# Warning time from a phosphine sensor embedded in a dry bed

A sensor placed between two sorbent layers sees the phosphine front before the outlet does. Its record determines the capacity and the rate constant of the bed, and through them the time between the trip of the sensor and the arrival of the limiting concentration at the outlet.

## Model and conventions

Phosphine in nitrogen flows through a model bed of two copper oxide layers with identical properties. The depth $\xi$ is measured from the inlet. The sensor sits at $\xi=z$, the outlet is at $\xi=L$, and the second layer has the thickness $d=L-z$. The premises are:

1. The gas is ideal and moves in isothermal plug flow, without axial dispersion, at a constant superficial velocity $u$ (volume flow divided by the empty cross-section). It fills a constant fraction $\varepsilon$ of the bed, with $0<\varepsilon<1$.
2. The concentration $c$ counts moles of phosphine per gas volume, and the loading $q$ counts moles bound per bed volume. Binding is irreversible and has the rate $kc(q_b-q)$, with a constant capacity $q_b$ and a constant rate coefficient $k$.
3. The bed is fresh and free of phosphine at $t=0$. From then on the inlet concentration is $c_0$.
4. The sensor has no volume, removes no phosphine and responds without delay. It trips at the reading $c_s$. The outlet limit is $c_b$, and both levels lie below $c_0$.

The phosphine balance and the rate law are the Bohart–Adams equations,

$$\varepsilon\frac{\partial c}{\partial t}+u\frac{\partial c}{\partial \xi}=-\frac{\partial q}{\partial t},\qquad \frac{\partial q}{\partial t}=kc\,(q_b-q). \tag{1}$$

Define a time constant, a reduced depth and a logarithmic measure of concentration:

$$\tau=\frac{1}{kc_0},\qquad Z(\xi)=\frac{kq_b\,\xi}{u},\qquad x(c)=\ln\frac{c}{c_0-c}.$$

The trip level and the outlet limit are separated on this scale by

$$D=x(c_s)-x(c_b)=\ln\frac{c_0/c_b-1}{c_0/c_s-1}.$$

The warning time is $t_w=t_b-t_s$, where $t_s$ is the time of the trip and $t_b$ the time at which the outlet reaches $c_b$. The *developed front* is the solution of (1) with the gas transit time $\varepsilon\xi/u$ dropped and $e^Z-1$ replaced by $e^Z$.

## Statements

**Statement 1 (warning time).** For a developed front,

$$t_w=\frac{q_b(L-z)}{uc_0}-\frac{1}{kc_0}\ln\frac{c_0/c_b-1}{c_0/c_s-1}. \tag{2}$$

If $c_s>c_0e^{-Z(z)}$ and $c_b>c_0e^{-Z(L)}$, the full solution of (1) gives a warning longer than (2) by an amount $\Delta$ with

$$0<\Delta<\frac{d}{u}-\tau\ln\left(1-e^{-Z(z)}\right). \tag{3}$$

**Statement 2 (inversion).** For a developed front the sensor reaches the level $c$ at the time

$$t=t_h+\tau\,x(c),\qquad t_h=\frac{q_bz}{uc_0}, \tag{4}$$

so $t_h$ is the time at which it sees $c_0/2$. Let $t_i$ be the recorded crossing times of $n$ distinct levels $c_i$, with $n\ge2$. Write $x_i=x(c_i)$, let $\bar x$ be their mean, and put $S=\sum_i(x_i-\bar x)^2$. The least-squares estimates are

$$\tau=\sum_iB_it_i,\qquad t_h=\sum_iA_it_i,\qquad B_i=\frac{x_i-\bar x}{S},\qquad A_i=\frac1n-\bar xB_i. \tag{5}$$

With the thickness ratio $r=d/z$, the bed parameters and the warning time follow as

$$q_b=\frac{uc_0t_h}{z},\qquad k=\frac{1}{c_0\tau},\qquad t_w=r\,t_h-\tau D. \tag{6}$$

**Statement 3 (timing errors).** If the $t_i$ have independent errors of zero mean and standard deviation $\sigma$, the estimates have the variances

$$\sigma_h^2=\sigma^2\left(\frac1n+\frac{\bar x^2}{S}\right),\qquad \sigma_\tau^2=\frac{\sigma^2}{S},\qquad \sigma_w^2=\sigma^2\left[\frac{r^2}{n}+\frac{(r\bar x+D)^2}{S}\right] \tag{7}$$

for $t_h$, $\tau$ and $t_w$ respectively. To first order, the relative errors of $q_b$ and $k$ from this source are $\sigma_h/t_h$ and $\sigma_\tau/\tau$.

**Statement 4 (calibration errors).** Let $\delta$ denote a true value minus the nominal or inferred one. Let the sensor read $1+\gamma$ times the true concentration, and let the true inlet concentration be $1+\eta$ times the nominal one. The levels $c_i$ and $c_s$ are sensor readings, whereas $c_b$ is a true concentration. Define $m(c)=c_0/(c_0-c)$, with the values $m_i$, $m_s$ and $m_b$ at these levels, and

$$M_A=\sum_iA_im_i,\qquad M_B=\sum_iB_im_i,\qquad M_w=rM_A-DM_B.$$

To first order in all errors,

$$\frac{\delta q_b}{q_b}=\frac{\delta u}{u}-\frac{\delta z}{z}+\eta+\frac{\tau}{t_h}M_A(\gamma+\eta),\qquad \frac{\delta k}{k}=-\eta-M_B(\gamma+\eta), \tag{8}$$

$$\delta t_w=r\,t_h\left(\frac{\delta d}{d}-\frac{\delta z}{z}\right)+\tau(M_w+m_s)\,\gamma+\tau(M_w+m_s-m_b)\,\eta. \tag{9}$$

## The problem

All data here are made for the exercise, so the inferred parameters belong to the model bed.

The feed contains 1000 ppm of phosphine by mole at $T$ = 300 K and $p$ = 100 kPa, and it enters at $u$ = 5 cm/s. The layers are $z$ = 45 cm and $d$ = 15 cm thick. The sensor trips at 5 ppm, and the outlet limit is set at 0.3 ppm. In a run that starts with a fresh bed, the sensor crosses seven levels at the following times.

| Level (ppm) | Crossing time $t_i$ (h) |
|---|---|
| 2 | 38.9 |
| 5 | 40.2 |
| 10 | 41.3 |
| 20 | 42.6 |
| 50 | 44.2 |
| 100 | 45.2 |
| 200 | 46.7 |

Each time has a standard deviation of 0.1 h, rounding included. The standard uncertainties are 5 % for the sensor gain, 2 % for the inlet concentration, 2 % for the velocity and 5 mm for each layer thickness. All these errors are independent, and temperature and pressure are taken as free of error.

Find $q_b$, $k$ and $t_w$ with their uncertainties, and check that the front is developed.

## Solution

### Fit and parameters

By the ideal-gas law, the inlet concentration is the mole fraction times $p/RT$, with $R$ the gas constant. This gives $c_0$ = 0.0401 mol/m³. Ratios of concentrations equal ratios of mole fractions, so the $x_i$ follow directly from the levels.

| Level (ppm) | $x_i$ | $m_i$ | Residual $t_i-t_h-\tau x_i$ (h) |
|---|---|---|---|
| 2 | -6.213 | 1.002 | 0.11 |
| 5 | -5.293 | 1.005 | -0.08 |
| 10 | -4.595 | 1.010 | -0.12 |
| 20 | -3.892 | 1.020 | 0.04 |
| 50 | -2.944 | 1.053 | 0.10 |
| 100 | -2.197 | 1.111 | -0.12 |
| 200 | -1.386 | 1.250 | 0.07 |

Here $\bar x$ = -3.789 and $S$ = 17.82. Equations (5) and (7) give $t_h$ = (48.89 ± 0.10) h and $\tau$ = (1.626 ± 0.024) h, with the timing errors alone. The sum of the squared residuals divided by $\sigma^2$ is 6.2, against an expectation value of $n-2=5$.

Equation (6) then yields the capacity $q_b$ = 784 mol/m³ and the rate coefficient $k$ = 0.00426 m³/(mol s).

### Warning time

With $r$ = 0.333 and $D$ = 2.818, the capacity term is $rt_h$ = 16.30 h and the kinetic term is $\tau D$ = 4.58 h. Their difference is the warning time,

**$t_w$ = 11.7 h.**

The fitted trip occurs at $t_s$ = 40.3 h, and the outlet reaches its limit at $t_b$ = 52.0 h. The last reading precedes $t_b$ by 5.3 h, so the whole record is collected while the outlet is below the limit.

The subtraction that gives $t_w$ can be followed in the plot, which shows the front (4) fitted to the sensor record and the front predicted at the outlet, $d$ = 15 cm further on. The outlet curve is the sensor curve delayed by $rt_h$ = 16.30 h, but it reaches the limit of 0.3 ppm a time $\tau D$ = 4.58 h before it reaches the trip level of 5 ppm. What remains between $t_s$ and $t_b$ is the warning time of 11.7 h.

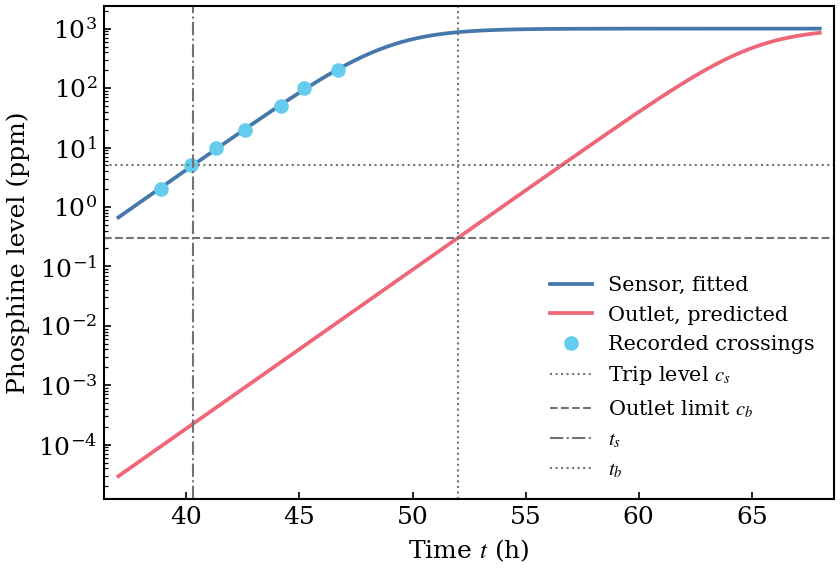

Equation (2) can be rewritten as

$$t_w=\frac{q_b}{uc_0}\,(d-d_0),\qquad d_0=\frac{uD}{kq_b}.$$

Here $d_0$ = 4.2 cm. With a second layer thinner than this, the outlet would pass its limit before the sensor trips.

### Error budget

The weighted sums are $M_A$ = 1.23, $M_B$ = 0.0449 and $M_w$ = 0.285. Each entry below is the magnitude of a term from (7), (8) or (9), with the error set to its standard uncertainty. Since the sources are independent, the totals are root sums of squares.

| Source | In $q_b$ (%) | In $k$ (%) | In $t_w$ (h) |
|---|---|---|---|
| Crossing times | 0.20 | 1.46 | 0.039 |
| Sensor gain | 0.21 | 0.22 | 0.105 |
| Inlet concentration | 2.08 | 2.09 | 0.009 |
| Velocity | 2.00 | 0 | 0 |
| First layer, $z$ | 1.11 | 0 | 0.181 |
| Second layer, $d$ | 0 | 0 | 0.543 |
| Total | 3.11 | 2.56 | 0.583 |

The results are $q_b$ = (784 ± 24) mol/m³, a relative uncertainty of 2.6 % in $k$, and $t_w$ = (11.7 ± 0.6) h.

The velocity error does not reach the warning time, because the inferred $q_b$ is proportional to $u$ and (2) contains their ratio. The thickness of the second layer supplies 87 % of the variance of $t_w$. Removing the timing errors altogether would lower the uncertainty from 0.583 h to 0.582 h, whereas removing the error of $d$ would lower it to 0.213 h.

### Check of the developed front

The full solution, equation (11) below, also makes the crossing time a straight line in $x$ with slope $\tau$. Its intercept is $\varepsilon z/u+\tau\ln(e^{Z(z)}-1)$, which is less than $z/u+\tau Z(z)$. The fitted line therefore implies, without the premise of a developed front,

$$Z(z)>Z_{\min}=\frac{t_h-z/u}{\tau}.$$

The data give $Z_{\min}$ = 30.1 and $e^{-Z_{\min}}$ = 8.7 × 10⁻¹⁴. This lies below $c_b/c_0$ and below every recorded $c_i/c_0$, so the conditions of Statement 1 are met.

By (3), $\Delta$ is at most 3.0 s. The intercept differs from $q_bz/(uc_0)$ by less than $z/u-\tau\ln(1-e^{-Z_{\min}})$, which is 9.0 s. These bounds are less than a tenth of $\sigma_w$ and of $\sigma_h$ respectively.

## Proofs

### Statement 1

Put $C=c/c_0$, $Q=q/q_b$ and $\Theta=(t-\varepsilon\xi/u)/\tau$. The feed gas reaches the depth $\xi$ at $\Theta=0$, when $Q$ is still zero there. In the variables $Z$ and $\Theta$, equations (1) become

$$\frac{\partial C}{\partial Z}=-\frac{\partial Q}{\partial\Theta},\qquad \frac{\partial Q}{\partial\Theta}=C(1-Q).$$

Introduce the exposure $W=\int_0^\Theta C\,d\Theta'$. The second equation integrates to $Q=1-e^{-W}$. Integrating the first over $\Theta$ gives

$$\frac{\partial W}{\partial Z}=-Q=-\left(1-e^{-W}\right),$$

which is the same as $\partial_Z(e^W-1)=-(e^W-1)$. At the inlet $C=1$ and $W=\Theta$, so $e^W-1=(e^\Theta-1)e^{-Z}$. Differentiation with respect to $\Theta$ gives

$$C=\frac{e^\Theta}{e^\Theta+e^Z-1}. \tag{10}$$

At fixed depth, $C$ rises monotonically from $e^{-Z}$ toward 1, so each level above $c_0e^{-Z}$ is crossed once. Equation (10) gives $C/(1-C)=e^\Theta/(e^Z-1)$, and its logarithm gives the crossing time

$$t(\xi,c)=\frac{\varepsilon\xi}{u}+\tau\ln\left(e^{Z(\xi)}-1\right)+\tau\,x(c). \tag{11}$$

Now use $\ln(e^Z-1)=Z+\ln(1-e^{-Z})$ and $\tau Z=q_b\xi/(uc_0)$. The difference $t(L,c_b)-t(z,c_s)$ equals the right side of (2) plus

$$\Delta=\frac{\varepsilon d}{u}+\tau\ln\frac{1-e^{-Z(L)}}{1-e^{-Z(z)}}.$$

Both terms are absent for the developed front, which proves (2). Both are positive, since $Z(L)>Z(z)$. The upper bound in (3) follows from $\varepsilon<1$ and $1-e^{-Z(L)}<1$.

### Statement 2

For the developed front, (11) at $\xi=z$ reduces to (4). Set the derivatives of $\sum_i(t_i-t_h-\tau x_i)^2$ with respect to $t_h$ and $\tau$ to zero. With $\bar t$ the mean of the times, this gives

$$t_h=\bar t-\tau\bar x,\qquad \tau S=\sum_i(x_i-\bar x)\,t_i,$$

which is (5). Solving the definitions of $t_h$ and $\tau$ for $q_b$ and $k$ gives the first two relations of (6). The capacity term of (2) is $q_bd/(uc_0)=t_hd/z$, which gives the third.

### Statement 3

The variance of a weighted sum of independent times is $\sigma^2$ times the sum of the squared weights. The weights in (5) obey $\sum_iB_i=0$ and $\sum_iB_i^2=1/S$, and hence $\sum_iA_i^2=1/n+\bar x^2/S$. This proves the first two variances.

Inserting (5) into (6) gives $t_w$ as a single weighted sum of the independent times:

$$t_w=\sum_i(rA_i-DB_i)\,t_i=\sum_i\left[\frac rn-(r\bar x+D)B_i\right]t_i.$$

When the weights are squared and summed, the cross term vanishes because $\sum_iB_i=0$. What remains is the third variance in (7). The relative errors of $q_b$ and $k$ follow from $q_b\propto t_h$ and $k\propto1/\tau$.

### Statement 4

The true value of $c_i/c_0$ is the nominal one divided by $(1+\gamma)(1+\eta)$, and the same holds for $c_s/c_0$. The ratio $c_b/c_0$ is divided by $1+\eta$ alone. Since $dx/d\ln(c/c_0)=m$, the first-order shifts are

$$\delta x_i=-m_i(\gamma+\eta),\qquad \delta D=-m_s(\gamma+\eta)+m_b\,\eta.$$

A point moved by $\delta x_i$ at fixed time changes its residual from the old line by $-\tau\,\delta x_i$. Products of these shifts with the original residuals are of second order in the errors. To first order the fit therefore responds as it would to time changes $-\tau\,\delta x_i$, and (5) gives

$$\delta t_h=\tau M_A(\gamma+\eta),\qquad \delta\tau=\tau M_B(\gamma+\eta).$$

Logarithmic differentiation of $q_b$ and $k$ in (6), with $\delta c_0/c_0=\eta$, then yields (8). For the warning time,

$$\delta t_w=t_h\,\delta r+r\,\delta t_h-D\,\delta\tau-\tau\,\delta D,\qquad \frac{\delta r}{r}=\frac{\delta d}{d}-\frac{\delta z}{z}.$$

Inserting $\delta t_h$, $\delta\tau$ and $\delta D$ gives (9).